Question: How does the roughness of an ALD film scale when it closes from random nuclei?

I am modelling atomic layer deposition (ALD) of amorphous Al₂O₃ on graphene. In my model the bare sheet is inert, growth starts at randomly placed defect sites, and each site grows into a hemisphere. I assume a site density N = 10¹² cm⁻² and a growth per cycle g = 0.1 nm on the oxide.

The surface is flat before the first cycle and should flatten again once the hemispheres have merged, so I expect a roughness maximum in between. Where is it, how high is it, and how do both depend on N and g? What are the laws on either side, and where do they take over? Does the maximum mark the closure of the film?

Answer

There is a single maximum. It lies at an island radius R = 0.785/√N, and the rms roughness there is 0.259/√N. It comes before closure, with 14.4 % of the graphene still bare. Well before it the roughness grows as R²√(πN/2), and well after it the roughness decays as 1/(2πNR). All of this follows from the distribution of the distance to the nearest nucleus.

1. Premises

(a) The substrate is an unbounded plane. The nuclei are points, placed independently and uniformly with density N (a Poisson distribution).

(b) All nuclei start to grow in the first cycle, and none appears later.

(c) Each cycle saturates the exposed oxide and advances its surface by g along the normal. Deposited material does not move. After n cycles the film is therefore the union of hemispheres of radius R = gn centred on the nuclei.

(d) The local height H is measured from the substrate and is zero on bare graphene. The mean thickness is h = ⟨H⟩ and the rms roughness is w = √(⟨H²⟩ − h²). The averages run over the whole plane, bare parts included.

I treat n as continuous, except at the end of section 6. The results hold under these premises, and since N and g are assumed, the numbers are those of the model.

2. Dimensional analysis

The parameters g and n enter through their product R, a length. The density supplies a second length, and the two form one dimensionless group:

ℓ = 1/√(πN),   x = R/ℓ,   x² = πNR².

A disc of radius ℓ contains one nucleus on average, and x² is the mean number of nuclei within a distance R of a given point. The covered fraction θ must be a function of x, and the two lengths we want must have the form

h = ℓ m(x),   w = ℓ σ(x).   (1)

This already answers the scaling question. Any feature of the roughness curve sits at a fixed value of x and hence at a fixed coverage. The radius, thickness and roughness at that feature scale as 1/√N, and its cycle number scales as 1/(g√N). Four times as many nuclei halve both the peak roughness and the number of cycles needed to reach it. Changing g moves the peak along the cycle axis and leaves its height unchanged.

3. The scaling functions

All hemispheres have the same radius, so the highest one above a given point belongs to the nearest nucleus. If that nucleus is at a distance r, then H = √(R² − r²) for r < R, and H = 0 otherwise.

The probability that a disc of radius r contains no nucleus is exp(−πNr²). The variable u = πNr² therefore has the probability density exp(−u), and the scaled height η = H/ℓ is

η = √(x² − u) for u < x²,   η = 0 otherwise.   (2)

A point is covered when u < x², which gives

θ = 1 − exp(−x²).   (3)

For 0 ≤ z < x, the height exceeds z when u < x² − z². That has the probability P(z) = 1 − exp(z² − x²). The first two moments of η are the integrals of P and of 2zP from 0 to x:

m = ⟨η⟩ = x − D(x),   q = ⟨η²⟩ = x² − θ.   (4)

Here D is Dawson's integral,

D(x) = exp(−x²) ∫₀ˣ exp(z²) dz,   D′ = 1 − 2xD,   D(0) = 0,   (5)

and a prime denotes d/dx. The scaled variance v = σ² = q − m² is

v = 2xD − D² − 1 + exp(−x²).   (6)

With the units restored,

w² = R² − [1 − exp(−πNR²)]/(πN) − h²,   h = R − ℓ D(R/ℓ).   (7)

Equations (4) and (5) also give the thickness gained per cycle:

dh/dn = g m′ = 2xD g.   (8)

4. Small x: separate islands

Inserting a power series into the differential equation in (5) gives D = x − (2/3)x³ + (4/15)x⁵ − …, so that

m = (2/3)x³ − (4/15)x⁵ + …,
q = x⁴/2 − x⁶/6 + …,
v = x⁴/2 − (11/18)x⁶ + ….

Taking the square root of v and restoring the units,

h = (2π/3)NR³ [1 − (2/5)x² + …],
w = R²√(πN/2) [1 − (11/18)x² + …].   (9)

The leading terms are sums over independent islands. One hemisphere has the volume 2πR³/3, and the integral of H² over its base is πR⁴/2. Multiplying each by N gives the leading terms of h and w².

The coefficient 11/18 in v has two parts. Overlap of islands lowers q and contributes 1/6. Subtracting the squared mean contributes 4/9.

In this regime the thickness grows as n³ and the roughness as n². Their ratio is w/h ≈ 3/(2√2 x), which diverges as x → 0: the islands have a height of order R but occupy a fraction x² of the plane.

5. Large x: a continuous film with shallow valleys

The substitution u = x² − z² turns (5) into

D = ½ ∫ exp(−u) (x² − u)^(−1/2) du, with u from 0 to x².   (10)

Expand the root in powers of u/x² and integrate term by term, using the fact that the integral of uᵏ exp(−u) over all positive u is k!. By Watson's lemma this gives the asymptotic series

D ≈ 1/(2x) + 1/(4x³) + 3/(8x⁵) + 15/(16x⁷) + ….

The term exp(−x²) in (6) falls faster than any power of 1/x and does not contribute to such a series. The other terms are

2xD − 1 ≈ 1/(2x²) + 3/(4x⁴) + 15/(8x⁶),
D² ≈ 1/(4x²) + 1/(4x⁴) + 7/(16x⁶).

Their difference is v ≈ 1/(4x²) + 1/(2x⁴) + 23/(16x⁶). Hence

h ≈ R − [1/(2πNR)] [1 + 1/(2x²) + …],
w ≈ [1/(2πNR)] [1 + 1/x² + 19/(8x⁴) + …].   (11)

The leading term can be read directly from (2). For u ≪ x² the spherical cap is a parabola, and the depth below the summits is

R − H ≈ r²/(2R) = u/(2πNR).

The distances r are fixed by the nuclei and do not change during growth, while the curvature 1/R of the caps decreases. That is the origin of the 1/R decay. The variable u has mean 1 and standard deviation 1, so the mean depth and the rms roughness both equal 1/(2πNR) at this order. Its third central moment is 2, so the skewness of the height tends to −2: the late surface consists of broad tops separated by narrower valleys.

The deficit R − h also tends to zero. The asymptote of thickness against cycle number is thus the line h = gn through the origin, and the slow start leaves no permanent offset in this model.

6. The maximum

Equating the leading terms x²/√2 and 1/(2x) of σ gives a first estimate of the crossover, x = 2^(−1/6) = 0.891, with σ = 0.561. To locate the maximum itself, differentiate (6) and use (5):

v′ = 2x f,   f = θ − 2Dm.   (12)

The roughness is stationary where f = 0. To count the zeros of f, differentiate once more. The result is f′ = −2xf + 2DD′, or

[exp(x²) f]′ = 2 exp(x²) D D′.   (13)

At any stationary point of D, equation (5) gives D″ = −2D < 0, so each such point is a maximum and there cannot be two. Since D starts at zero and returns to zero, there is one, at x_g = 0.924.

By (13), exp(x²) f rises from zero up to x_g and falls from there on. At large x the variance decreases, so f ends up negative. It therefore has a single positive zero, which lies beyond x_g. Solving θ = 2Dm numerically gives

x_max = 1.391,   σ_max = 0.4590,   m = 0.9319,   θ = 0.856.

In physical units,

R_max = 0.785/√N,   w_max = 0.259/√N,   n_max = R_max/g.   (14)

The mean thickness at the maximum is 0.526/√N. The ratio w/h there is 0.493, whatever N and g are. The crossing of the two leading terms places the peak too early and too high.

The point x_g has a meaning of its own. There 2xD = 1, so by (8) the thickness gained per cycle equals g. It is less than g before x_g and greater than g afterwards, which means that the roughness peaks while the film is gaining more than g per cycle. The gain per cycle has its own maximum where (xD)′ = 0, that is, where (2x² − 1)D = x. This gives x = 1.50 and a gain of 1.28 g, later than the roughness maximum.

Whole cycles sample the curve in steps of g/ℓ in x. At the maximum, (12) and (13) give v″ = 4xDD′, so nearby

σ ≈ σ_max [1 − κ(x − x_max)²],   κ = xD(2xD − 1)/v = 0.839,

with κ evaluated at x_max. For g ≪ ℓ the nearest whole cycle is within g/(2ℓ) of x_max. To leading order it falls short of w_max by a fraction of at most κg²/(4ℓ²). In the opposite regime, g > x_max ℓ, the first cycle already lies beyond the peak, and the roughness decreases with every further cycle.

7. Small and large nucleus density

The effect of N depends on what is held fixed. Define the local exponent of roughness against radius,

p = ∂ ln w/∂ ln R = x² f/v.

From (9), p ≈ 2 − (11/9)x² at small x. From (11), p ≈ −1 − 2/x² at large x, so the late decay approaches the 1/R law from the steeper side.

Fixed cycle number. In (1), ℓ varies as 1/√N and x as √N. At fixed R this gives

∂ ln w/∂ ln N = (p − 1)/2.

The exponent runs from 1/2 for sparse nuclei to −1 for dense nuclei, with the corrections given in (9) and (11). Adding nuclei to a nearly empty surface roughens it, and adding them to a closed film smooths it. The turning point is at p = 1, whereas the maximum in time is at p = 0. Solving x² f = v gives

x_N = 0.937,   N = 0.280/R²,   w = 0.395 R.

Since w vanishes at both ends, any smaller roughness at a known cycle number is compatible with at least two densities.

Fixed mean thickness. Now x has to be eliminated in favour of m = h√(πN). For sparse nuclei, put x₀ = (3m/2)^(1/3). Inverting the series for m gives x ≈ x₀[1 + (2/15)x₀²], and (9) becomes

w ≈ (1/√2) (3h/2)^(2/3) (πN)^(−1/6) [1 − (31/90)x₀²].   (15)

For dense nuclei, x ≈ m + 1/(2m), and (11) becomes

w ≈ [1/(2πNh)] [1 + 1/(2πNh²)].   (16)

Both limits decrease with N, and so does the curve between them. To see this, note that (w/h)² = q/m² − 1. With q′ = 2xθ and m′ = 2xD,

[ln(q/m²)]′ = 2x(θm − 2Dq)/(qm).

Over the covered area the averages of η, η² and 1/η are m/θ, q/θ and 2D/θ, the last by (10). Because η² increases with η while 1/η decreases, Chebyshev's integral inequality makes the average of their product smaller than the product of their averages. That statement is θm < 2Dq, so w/h falls strictly with x.

At fixed h, a larger N means a larger m and hence a larger x. More nuclei therefore give a smoother film at any given thickness. The roughness drops below the mean thickness at x = 0.891, where πNh² = 0.123. It also follows that a pair of values h and w determines the density uniquely: w/h fixes x, and then N = m(x)²/(πh²).

8. Closure

By (3) the bare fraction is positive at every finite R, so closure has to be defined by a tolerance. Call the film closed when the bare fraction has fallen to ε, and write L = ln(1/ε). Then

x_c = √L,   R_c = √(L/(πN)),   w_c ≈ [ℓ/(2√L)] (1 + 1/L),   (17)

where the last form is (11) for large L. The ratio R_c/R_max = √L/x_max is independent of N and g.

For ε = 10⁻³, closure takes 1.89 times as many cycles as the maximum. By (6), the roughness is then 0.522 of its peak value and 1.26 times the leading law 1/(2πNR). For ε = 10⁻⁶, the three numbers are 2.67, 0.319 and 1.09.

The part that bare graphene plays in the roughness can be separated out. The covered area has the mean height m/θ and some variance v_cov. The law of total variance gives

v = (1 − θ)m²/θ + θ v_cov.

The first term is the contrast between bare and covered ground, and the second is the relief of the oxide itself. The share of the first term is

b = (1 − θ)m²/(θv).

The expansions above give b → 8/9 at small x and b ≈ 4x⁴ exp(−x²) at large x. At the roughness maximum b = 0.696, so most of the peak variance is still contrast between islands and bare graphene. The share falls to one half at x = 1.83. At large x the bare area disappears as a Gaussian in R, while the relief of the oxide decays as a power.

9. Numbers for Al₂O₃ on graphene

The assumed N and g give ℓ = 5.64 nm, and one cycle advances x by 0.0177. The roughness peaks at w_max = 2.59 nm after about 78 cycles, when R = 7.85 nm and h = 5.26 nm. Sampling at whole cycles lowers the peak by a fraction of at most 6.6 × 10⁻⁵, to leading order.

Compared with the leading terms of (9) and (11), each drawn on its own side of their crossing, the full roughness (7) peaks later and lower: at 2.59 nm after about 78 cycles, against 3.17 nm after about 50. On logarithmic axes, for N = 10¹² cm⁻² and g = 0.1 nm, the curve rises with slope 2 and approaches the late law, of slope −1, from above. Closure to a bare fraction of 10⁻⁶ comes only after about 210 cycles, well down the falling side.

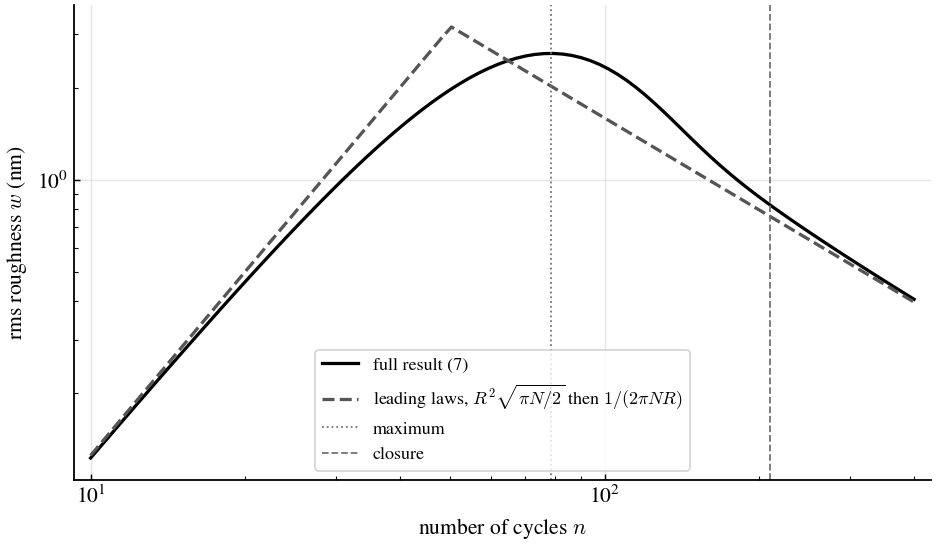

The crossovers come in the following order. The first and last rows mark where the full result (7) differs from the leading term of (9) or (11) by 10 %.

Event | x | cycles | w (nm)
w falls 10 % below the early law | 0.417 | 23.5 | 0.623
Leading terms cross | 0.891 | 50.3 | 1.98
Gain per cycle passes g | 0.924 | 52.1 | 2.06
w is stationary in N at fixed R | 0.937 | 52.9 | 2.09
Roughness maximum | 1.39 | 78.5 | 2.59
Gain per cycle peaks | 1.50 | 84.7 | 2.56
Bare share b is one half | 1.83 | 103 | 2.27
w comes down to 10 % above the late law | 3.58 | 202 | 0.868

The next table follows the film cycle by cycle, using (3) and (7). Its last column is the leading law for w with its first correction, taken from (9) for the early rows and from (11) for the late ones.

Cycles | bare fraction | h (nm) | w (nm) | two-term law (nm)
10 | 0.969 | 0.0207 | 0.123 | 0.123
25 | 0.822 | 0.303 | 0.695 | 0.689
80 | 0.134 | 5.45 | 2.59 | (crossover region)
150 | 8.51 × 10⁻⁴ | 13.8 | 1.33 | 1.21
200 | 3.49 × 10⁻⁶ | 19.2 | 0.877 | 0.859
300 | 5.26 × 10⁻¹³ | 29.5 | 0.551 | 0.549

With two further assumed densities and the same g, equations (14) and (17) give the following, with closure defined by ε = 10⁻⁶.

N (cm⁻²) | w_max (nm) | cycles to the maximum | cycles to closure
10¹¹ | 8.19 | 248 | 663
10¹² | 2.59 | 78.5 | 210
10¹³ | 0.819 | 24.8 | 66.3

Finally, suppose the oxide is to serve as a gate dielectric with a mean thickness of 10 nm and a roughness of at most 0.3 nm. At your density, a film of that thickness has x = 2.06, a roughness of 1.98 nm and a bare fraction of 1.43 %, so it misses the target. Solving (16) for the density to first order in w/h gives

N ≈ (1 + w/h)/(2πhw) = 5.46 × 10¹² cm⁻².

The full equations (4) and (6) give x = 4.27 and N = 5.48 × 10¹² cm⁻², at which the film takes about 103 cycles and leaves a bare fraction of 1.2 × 10⁻⁸. Because w falls strictly with N at fixed h, every higher density meets the roughness target as well.